Integer charges and the conductivity of molten LiF: what changes σ?

The question

The dc ionic conductivity σ of a melt is computed from atomic trajectories and ionic charges. Suppose one item is changed: the charges put into the current, the electronic response, the temperature, or the oxidation numbers. Does σ rise, fall or stay, and by how much?

The answer rests on a quantisation result. It is derived first, and then applied to a small model melt with the stoichiometry of LiF.

Conventions

Charges are in units of the elementary charge e. The cell is a cube of edge L and volume V = L³, repeated periodically, with no macroscopic electric field. Atom i has velocity v_i and Born charge tensor Z*_i, which depends on all atomic positions. The current is J = Σ Z*_i·v_i, and its time integral over a lag t is the transported dipole Δμ. Angle brackets denote equilibrium averages. For classical nuclei in an isotropic fluid whose current correlations decay integrably, the Green-Kubo integral equals the Einstein-Helfand limit:

σ = (1/3) e²/(V k_B T) ∫₀^∞ ⟨J(0)·J(t)⟩ dt = lim (t→∞) σ(t), with σ(t) = (1/6) e²⟨|Δμ|²⟩/(V k_B T t).

The result

Premises:
(a) The electrons follow the nuclei adiabatically in a ground state that stays gapped.
(b) Call a path closed if each atom i ends displaced by L n_i, where n_i is a vector of integers. Any two gapped closed paths with the same n_i can be deformed into each other without closing the gap.
(c) Each atom can be carried alone around the cell along a gapped closed path.
(d) From every configuration visited, a gapped return path leads to a periodic image of the starting configuration. The atomic displacements and the transported dipole on it stay below fixed bounds.

Step 1. By Thouless quantisation, a gapped closed path transports a dipole L times a vector of integers. By (b), these integers depend on the n_i alone. Running closed paths one after another adds both their n_i and their dipoles, so the dependence is linear.

Step 2. Rotating the whole configuration by a symmetry of the cube leaves the gap unchanged. The integer matrix that belongs to one atom therefore commutes with all rotations of the cube, which makes it a number q_i times the unit matrix. Exchanging the labels of like atoms also leaves the gap unchanged, so like atoms share one q. The dipole of a closed path is L Σ q_i n_i.

Step 3. Complete a trajectory of duration t by its return path. On the whole closed path, Σ Z*_i·v_i and Σ q_i v_i transport the same dipole. On the trajectory alone, the two dipoles can therefore differ by no more than they do on the return path, which is at most some fixed B. The two currents differ by the time derivative of a bounded quantity.

Step 4. The triangle inequality for root-mean-square values gives

|√⟨|Δμ_Z|²⟩ − √⟨|Δμ_q|²⟩| ≤ B.

Divided by √t, the right side vanishes as t → ∞. Both currents give the same σ.

A rigid shift of the neutral cell transports no charge, so Σ q_i = 0. With equal numbers of Li and F, q_F = −q_Li. We take q_Li = +1 as the premise for LiF.

This suggests a test for any proposed change. Does it alter the charge carried around a closed path, the trajectories, or neither? If neither, σ stays at fixed V and T.

A model melt

Put one Li and one F into the cell, and let r be a Cartesian component of their relative position, measured from its most favourable value. The three components are independent and alike. With θ = κr and κ = 2π/L, assume for each component

potential U = −U₀ cos θ, Born charge of Li: Z = 1 + a cos θ, Born charge of F: −Z.

The gap is taken as open at every θ. The current component is then Z dr/dt. Integrating Z over one period of r gives L, so the closed-path charge is 1, whatever the value of a.

The relative motion is overdamped with constant friction and bare diffusion coefficient D₀. All of these parameters are assumed: L = 3 Å, D₀ = 20 nm²/ns at the reference temperature, U₀ = 0.1 eV and a = 0.2. The reference temperature is 1200 K. The numbers below belong to this model, not to real molten LiF.

Write u = U₀/(k_B T), and let I₀ and I₁ be modified Bessel functions of argument u. The equilibrium density is p(θ) = exp(u cos θ)/(2π I₀). The mean rate of change of a function f(θ) is κ²D₀(f″ − u sin θ f′).

Choose Φ with Φ′ = exp(−u cos θ)/I₀. Then Φ″ = u sin θ Φ′, so Φ has no drift, and

⟨(ΔΦ)²⟩ = 2κ²D₀t ⟨Φ′²⟩ = 2κ²D₀t/I₀².

Let G be the dipole in units of 1/κ, so that G′ = Z. Both Φ and G grow by 2π per period, so h = Φ − G is periodic and bounded. By the argument of step 4, G and Φ spread at the same long-time rate. Hence

σ = e²D₀/(V k_B T I₀²) = 737 S/m.

The amplitude a has dropped out.

Change 1: replace the Born charges by +1 and −1

Reasoning. The trajectories and the closed-path charge are untouched, so σ does not change. At finite lag there is a difference. Here Z exceeds 1 near the potential minimum, where the pair rattles. The Born current gives this rattling more weight, so its σ(t) should lie higher. Switching to integers should lower σ(t) by an amount that fades as the lag grows.

Calculation. Fix the constant in h so that ⟨h⟩ = 0, and write h₀ and h_t for its values at the start and end of the lag. Three facts are needed:
- ΔG = ΔΦ − Δh.
- Φ has no drift, so ⟨ΔΦ h₀⟩ = 0.
- Under time reversal ΔG changes sign while h₀ + h_t does not, so ⟨ΔG (h₀ + h_t)⟩ = 0.

The first two give ⟨ΔG h₀⟩ = ⟨h²⟩ − ⟨h₀h_t⟩. The third then gives ⟨ΔG Δh⟩ = −2(⟨h²⟩ − ⟨h₀h_t⟩). Squaring ΔΦ = ΔG + Δh yields

⟨(ΔG)²⟩ = 2κ²D₀t/I₀² + 2(⟨h²⟩ − ⟨h₀h_t⟩).

At a lag of 1 ps the slowest relaxation factor of the model is 4.0 × 10⁻⁵, and we drop ⟨h₀h_t⟩. Let h₁ be h for integer charges, that is, for a = 0. For the Born current h = h₁ − a sin θ. Since p′ = −u sin θ p, integration by parts gives

⟨h₁ sin θ⟩ = (⟨Φ′⟩ − 1)/u = −(1 − 1/I₀²)/u and ⟨sin²θ⟩ = I₁/(u I₀).

The difference in ⟨h²⟩ between the Born and integer currents is therefore

A = (2a/u)(1 − 1/I₀²) + a² I₁/(u I₀),

and the Born current exceeds the integer one by

[σ_Z(t) − σ₁(t)]/σ = A I₀²/(κ²D₀t).

For positive a and u this is positive, as predicted. It equals 2.95 % at 1 ps and 0.295 % at ten times that lag. The change in the dc value is zero.

Change 2: replace the Born charges by their equilibrium mean

Reasoning. The mean weights each position by how often it is visited. The closed-path charge weights every position along the path equally. The pair spends more time near the minimum, where Z is large, so the mean exceeds 1. A constant charge enters σ squared, so the estimate of the dc value comes out too high, and a longer run does not repair it.

Calculation. Since ⟨cos θ⟩ = I₁/I₀, the mean is

Z̄ = 1 + a I₁/I₀ = 1.087.

The estimate is Z̄²σ = 871 S/m, which is 18.1 % too high.

Averaging the charge first discards the correlation between charge and motion. That correlation is what restores the integer.

The finite-lag conductivity σ(t) is plotted against the lag t for the Born, integer and mean charges, with ⟨h₀h_t⟩ dropped as before and with L = 3 Å, D₀ = 20 nm²/ns, U₀ = 0.1 eV, a = 0.2 and T = 1200 K held fixed. The Born and integer curves approach the same σ, the Born curve from further above. The mean-charge curve levels off at the higher value Z̄²σ.

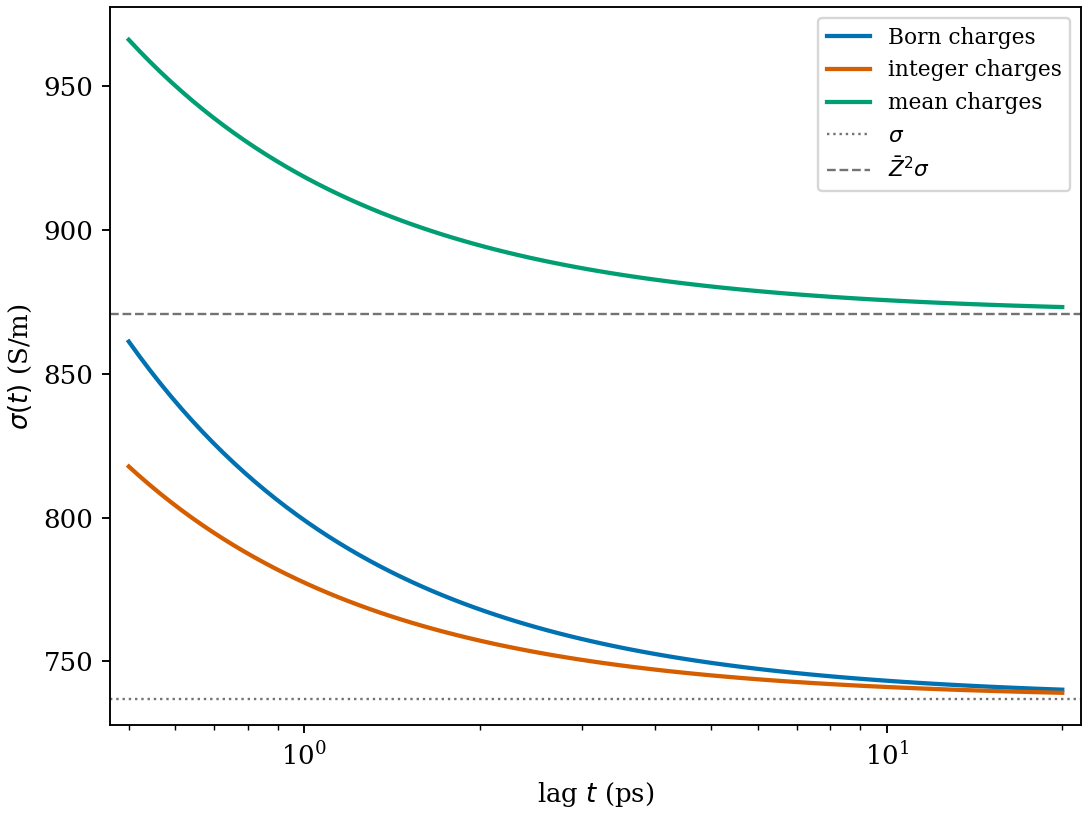

Change 3: double the variation of the Born charges

Let a go from 0.2 to 0.4, with the trajectories held fixed.

Reasoning. The added part of Z integrates to zero around the cell, so σ stays. The finite-lag excess must grow. It has a part linear in a and a part quadratic in a, both positive, so it grows by a factor between 2 and 4. The error of the mean-charge estimate grows as well.

Calculation. The change in σ is zero. The finite-lag excess is multiplied by 2.22, and the mean-charge estimate is now 37.8 % too high.

Change 4: heat the melt

Let the temperature go from 1200 K to 1500 K, with volume, friction, U₀ and a held fixed.

Reasoning. This time the trajectories change, so σ may change. At constant friction D₀ is proportional to T, which cancels the 1/T in σ. What remains is the barrier, which hinders the hotter pair less, so σ rises. The positions are also visited more evenly, so Z̄ moves towards 1 and the mean-charge error shrinks.

Calculation. The ratio of conductivities is I₀²(u at 1200 K)/I₀²(u at 1500 K) = 1.17, a rise to 860 S/m. The mean-charge error falls from 18.1 % to 14.9 %. The integer charges remain +1 and −1 at both temperatures.

Change 5: double the oxidation numbers

Replace the pair by a hypothetical one with oxidation numbers +2 and −2 that follows the same trajectories, with Z = 2 + a cos θ.

Reasoning. Now the closed-path charge itself changes. The long-time dipole doubles, so σ rises fourfold. The same ripple a is a smaller fraction of the charge, so the relative error of the mean-charge estimate falls.

Calculation. With Φ′ = 2 exp(−u cos θ)/I₀, the function h = Φ − G is again periodic, and ⟨(ΔΦ)²⟩ is four times as large. Hence σ becomes 2950 S/m. The mean-charge estimate is too high by the factor (1 + a I₁/(2I₀))², that is, by 8.88 %.